CLASSICAL ELASTIC RADIATION LIMIT OF INTERFACE CONDUCTANCE
Problems with full solutions (45 marks; marks stand in square brackets)

PREMISES AND CONVENTIONS

Two solids, A and B, meet at a flat interface. Heat crosses it by lattice vibrations, and the interface is harmonic and lossless, so each vibration leaves with the frequency it had on arrival.

Both solids are isotropic Debye solids. Branch j (one longitudinal, L, and two transverse, T) obeys ω = c_j k up to a cutoff ω_j, where ω is the angular frequency. A second index names the solid where needed, as in c_T,A. The highest cutoff of A is called ω_m. Solid A is the softer one in the sense that ω_m lies below the highest cutoff of B.

T_A and T_B are the temperatures of the vibrations travelling towards the interface from A and from B. The conductance is G = q/(T_A − T_B) for T_A → T_B, where q is the net heat flux from A to B. The Bose occupation is n(ω,T) = 1/(exp(ħω/k_B T) − 1).

PROBLEM 1. Channels arriving at the interface [5]

For one branch of speed c, find the density of modes per volume and angular frequency. Then find the rate at which its modes strike unit area of the interface, and express this rate by a number of channels per area, M(ω).

Solution

Modes in k-space have density 1/(2π)³ per unit volume of solid. The sphere of radius ω/c therefore holds (4π/3)(ω/c)³/(2π)³ = ω³/(6π²c³) modes per volume. Its derivative is the density of modes:

g(ω) = ω²/(2π²c³). [2]

A mode moving at angle θ to the interface normal approaches with speed c cos θ. All directions are equally populated, and half of them point towards the interface. The average over the full sphere, with the receding half counted as zero, is

(1/4π) ∫₀^2π dφ ∫₀^π/2 c cos θ sin θ dθ = c/4. [1]

The arrival rate per area and angular frequency is thus

c g/4 = ω²/(8π²c²) = M/(2π), with M(ω) = ω²/(4πc²). [1]

A direct count confirms M. A travelling wave of frequency ω has a wavevector component parallel to the interface of magnitude below ω/c. These components fill a disc of area π(ω/c)², and their density per interface area is 1/(2π)². The quotient π(ω/c)²/(2π)² equals ω²/(4πc²). [1]

For a whole solid, M(ω) is the sum over the branches whose cutoff is not below ω:

M(ω) = (ω²/4π) Σ_(ω_j ≥ ω) 1/c_j².

PROBLEM 2. The bound on elastic transmission [6]

At frequency ω a large interface area S has N_A = S M_A incoming channels in A and N_B = S M_B in B. Show that the total transmission from A to B equals that from B to A, and that neither exceeds the smaller of N_A and N_B. Show also that energy conservation permits this bound to be reached.

Solution

Normalise each travelling wave to unit energy flux. The outgoing amplitudes follow from the incoming ones through a square matrix U with four blocks: r (A to A), t (A to B), t′ (B to A) and r′ (B to B). Energy conservation for every incoming combination requires U†U = 1. Since U is square and finite, UU† = 1 holds too. [1]

The A-to-A block of each relation reads

r†r + t†t = 1 and rr† + t′t′† = 1.

Take traces and use Tr r†r = Tr rr†. The result is

Tr t†t = Tr t′t′†,

which states that the total transmission is the same in both directions. [2]

Because r†r has no negative eigenvalue, the first relation confines the eigenvalues of t†t to the range from 0 to 1. The matrix t has N_B rows and N_A columns, so at most min(N_A, N_B) of these eigenvalues differ from zero. Hence

Tr t†t ≤ min(N_A, N_B). [2]

To reach the bound, let U exchange min(N_A, N_B) channels of A with as many channels of B, one to one, and reflect the rest. This U is a permutation matrix and therefore unitary. [1]

Per unit area, τ(ω) = Tr t†t / S obeys

τ(ω) ≤ min[M_A(ω), M_B(ω)].

The proof leaves the atomic structure of the interface open. It covers smooth and rough interfaces, with or without conversion between branches.

PROBLEM 3. Conductance and its saturation [6]

Write G(T) in terms of τ(ω). Show that it rises with temperature and find the value at which it saturates.

Solution

By Problem 1, an incoming channel brings the power ħω n dω/(2π) in the interval dω. All channels on one side have the same occupation at a given ω, so the transmitted powers contain τ alone. By Problem 2 the same τ serves both directions:

q = (1/2π) ∫ ħω τ(ω) [n(ω,T_A) − n(ω,T_B)] dω. [2]

For a small temperature difference the bracket becomes (∂n/∂T)(T_A − T_B). With x = ħω/(k_B T),

ħω ∂n/∂T = k_B E(x), E(x) = x² eˣ/(eˣ − 1)² = [(x/2)/sinh(x/2)]². [1]

Therefore

G(T) = (k_B/2π) ∫ τ(ω) E(ħω/k_B T) dω. [1]

The series sinh y / y = 1 + y²/6 + y⁴/120 + … has positive terms, so it grows with y > 0 from the value 1. E is then below 1 for x > 0 and rises towards 1 as x falls. A higher temperature lowers x at every frequency. Since τ of a harmonic interface does not depend on temperature, G rises with T. [1]

The frequency range is finite and E is bounded by 1, so the limit may be taken under the integral:

G(T → ∞) = (k_B/2π) ∫ τ(ω) dω.

With the bound of Problem 2, every elastic interface between A and B obeys

G(T) < G_max = (k_B/2π) ∫ min[M_A(ω), M_B(ω)] dω. [1]

This G_max is the classical elastic radiation limit.

PROBLEM 4. The softer side sets the limit [5]

Suppose M_B(ω) ≥ M_A(ω) at each frequency up to ω_m. Evaluate G_max. Rewrite it for the case that each branch of A holds n modes per volume. Give an example of a solid B that meets the supposition.

Solution

The minimum is M_A, which means that every mode of A can be transmitted. Each branch contributes up to its own cutoff:

G_max = (k_B/2π) Σ_j ∫₀^ω_j ω²/(4πc_j²) dω = (k_B/24π²) Σ_j ω_j³/c_j²,

with the speeds and cutoffs of A. [2]

If branch j holds n modes per volume, Problem 1 gives ω_j³/(6π²c_j³) = n. Insertion yields

G_max = (k_B n/4) Σ_j c_j.

In this form each mode carries k_B per kelvin and approaches the interface at the mean rate c_j/4. [2]

A solid B with the same three speeds as A and a higher cutoff for each branch meets the supposition: at each frequency up to ω_m, B has every branch that A has, with the same speed, so M_B ≥ M_A. [1]

PROBLEM 5. The stiffer side sets the limit [5]

Now suppose M_B(ω) ≤ M_A(ω) at each frequency up to ω_m, and let all cutoffs of B lie at or above ω_m. Evaluate G_max and the mean transmission probability of the modes arriving from A. Explain through thermal equilibrium why full transmission from A is impossible where M_B < M_A.

Solution

The minimum is M_B up to ω_m, and zero above, where A has no modes. All three branches of B take part in the whole range:

G_max = (k_B/2π) ∫₀^ω_m (ω²/4π) Σ_j 1/c_j,B² dω = (k_B ω_m³/24π²) Σ_j 1/c_j,B². [2]

The cutoff belongs to A and the speeds belong to B. [1]

At the limit, τ = M_B. The mean transmission probability from A is τ/M_A = M_B/M_A. [1]

Let both sides have the same temperature. Full transmission from A would send the power ħω n M_A dω/(2π) per area into B. The return flow is at most ħω n M_B dω/(2π), which is smaller. Heat would then flow steadily between bodies of equal temperature, against the second law of thermodynamics. [1]

If each speed of B exceeds the corresponding speed of A, then M_B < M_A holds up to the lowest cutoff of A. Between the cutoffs of A the comparison has to be made anew, because M_A loses branches there.

PROBLEM 6. Model solids for gold and silicon [6]

Build isotropic Debye solids for gold (A) and silicon (B) from the compiled elastic constants below. Find their sound speeds and cutoffs.

Gold, room temperature (Blaschke): C11 = 192.44 GPa, C12 = 162.98 GPa, C44 = 42 GPa.
Silicon, temperature not stated (Oses 2018): C11 = 165.64 GPa, C12 = 63.94 GPa, C44 = 79.51 GPa.

The model keeps these constants at 400 K. The atomic masses are 196.97 amu for gold and 28.085 amu for silicon. The atomic densities are assumed to be n_A = 6 × 10²⁸ m⁻³ and n_B = 5 × 10²⁸ m⁻³. Each branch of A holds n_A modes per volume. Solid B has two atoms per primitive cell, and the model gives it three acoustic branches with n_B/2 modes per volume each; optical branches are left out of the model.

Solution

The Voigt averages define the bulk modulus K and shear modulus μ of the isotropic solids:

K = (C11 + 2C12)/3, μ = (C11 − C12 + 3C44)/5.

For gold, K = 173 GPa and μ = 31.1 GPa. For silicon, K = 97.8 GPa and μ = 68.0 GPa. [2]

The mass density ρ is atomic density times atomic mass: 1.96 × 10⁴ kg/m³ for A and 2330 kg/m³ for B. The speeds are

c_T = √(μ/ρ), c_L = √[(K + 4μ/3)/ρ].

Gold model: c_T = 1260 m/s, c_L = 3300 m/s.
Silicon model: c_T = 5400 m/s, c_L = 8990 m/s. [2]

The mode count of Problem 1 fixes the cutoffs as ω_j = c_j k_D, with k_D³ = 6π²n_A for A and k_D³ = 3π²n_B for B.

Gold model: ω_T = 1.92 × 10¹³ s⁻¹, ω_L = 5.04 × 10¹³ s⁻¹.
Silicon model: ω_T = 6.16 × 10¹³ s⁻¹, ω_L = 1.02 × 10¹⁴ s⁻¹. [2]

The highest cutoff of A is ω_m = ω_L,A. It lies below both cutoffs of B, so A is the softer solid and B keeps all three branches up to ω_m.

PROBLEM 7. The radiation limit of the gold–silicon model [7]

Decide which side sets the limit and evaluate G_max. Compare it with the value that full transmission of all modes of A would require. How does G_max depend on the two assumed atomic densities?

Solution

The common factor ω²/4π drops out of the comparison of M_A with M_B. What remains are sums of 1/c².

Silicon, whole range up to ω_m:
2/c_T,B² + 1/c_L,B² = 8.09 × 10⁻⁸ s²/m².

Gold, up to ω_T,A (three branches):
2/c_T,A² + 1/c_L,A² = 1.35 × 10⁻⁶ s²/m².

Gold, from ω_T,A to ω_L,A (longitudinal branch alone):
1/c_L,A² = 9.16 × 10⁻⁸ s²/m². [2]

Silicon has the smaller sum in both windows. The supposition of Problem 5 is met and that of Problem 4 is not, so the channels of silicon set the limit. At the limit, the mean transmission probability from gold is 0.0598 in the lower window and 0.883 in the upper one. [1]

Problem 5 then gives

G_max = (k_B ω_L,A³/24π²)(2/c_T,B² + 1/c_L,B²) = 6.04 × 10⁸ W/(m² K). [2]

Full transmission of all modes of A would require, by Problem 4,

(k_B n_A/4)(2c_T,A + c_L,A) = 1.21 × 10⁹ W/(m² K).

The permitted limit is 0.501 times this value. [1]

For the density dependence, insert ω_L,A³ = 6π²n_A c_L,A³:

G_max = (k_B n_A/4) c_L,A³ (2/c_T,B² + 1/c_L,B²).

At fixed elastic constants and atomic masses, c_L,A³ varies as n_A^(−3/2) and 1/c_B² varies as n_B. Hence G_max ∝ n_B/√n_A, as long as silicon has the smaller sum in both windows and its cutoffs stay above ω_m. [1]

PROBLEM 8. Gold on silicon at 400 K [5]

Let the interface of the model reach τ = M_B at each frequency up to ω_m. Find its conductance at 400 K with the full Bose occupation. Then find a lower bound on the temperature difference T_A − T_B that drives a heat flux of 10⁸ W/m² through any elastic interface of this model.

Solution

Set u = ω/ω_m and x_m = ħω_m/(k_B T) = 0.963. Problem 3 with τ = M_B becomes

G(T)/G_max = 3 ∫₀¹ u² E(x_m u) du. [1]

Numerical integration gives the ratio 0.9551, and therefore

G(400 K) = 5.77 × 10⁸ W/(m² K). [1]

An expansion checks the ratio. From sinh y / y = 1 + y²/6 + … follows E(x) = 1 − x²/12 + …, and the integral becomes 1 − x_m²/20 + … . The terms written out give 0.9537. [1]

For a finite temperature difference, the flux of Problem 3 is the integral of G(T) from T_B to T_A. Since G(T) < G_max at every temperature,

q < G_max (T_A − T_B), so T_A − T_B > q/G_max = 0.165 K. [2]

Both results belong to the model with the assumed atomic densities. Within it, no change of bonding or roughness that leaves the interface elastic and the two solids unchanged can lower the temperature difference below this bound.

Temperature T is varied in the plot of G(T) for τ = M_B, with the elastic constants, atomic masses and assumed atomic densities of the model held fixed. The conductance climbs steeply at low temperature and then levels off towards G_max from below. At 400 K it has reached 95.5 % of the limit.

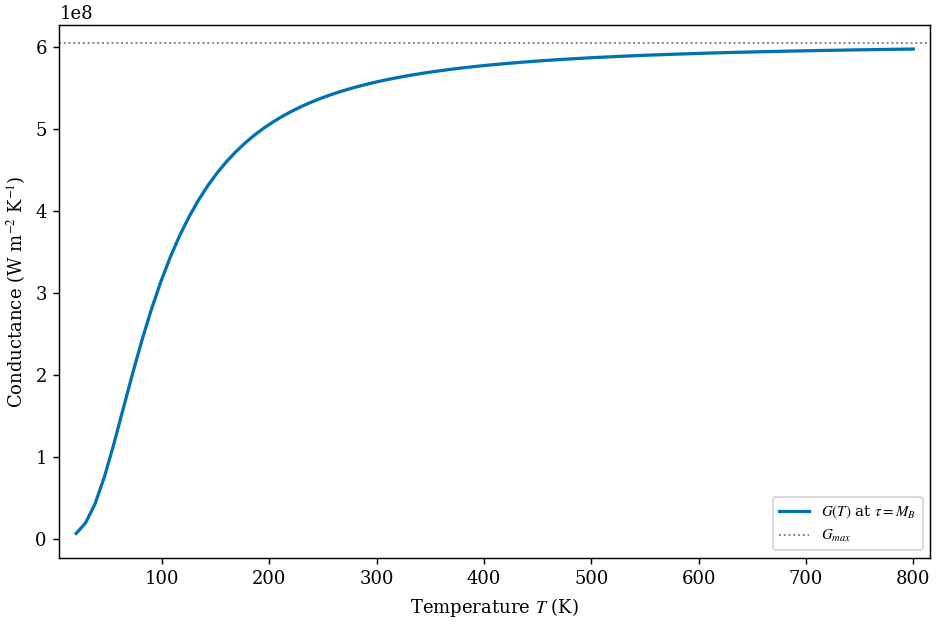

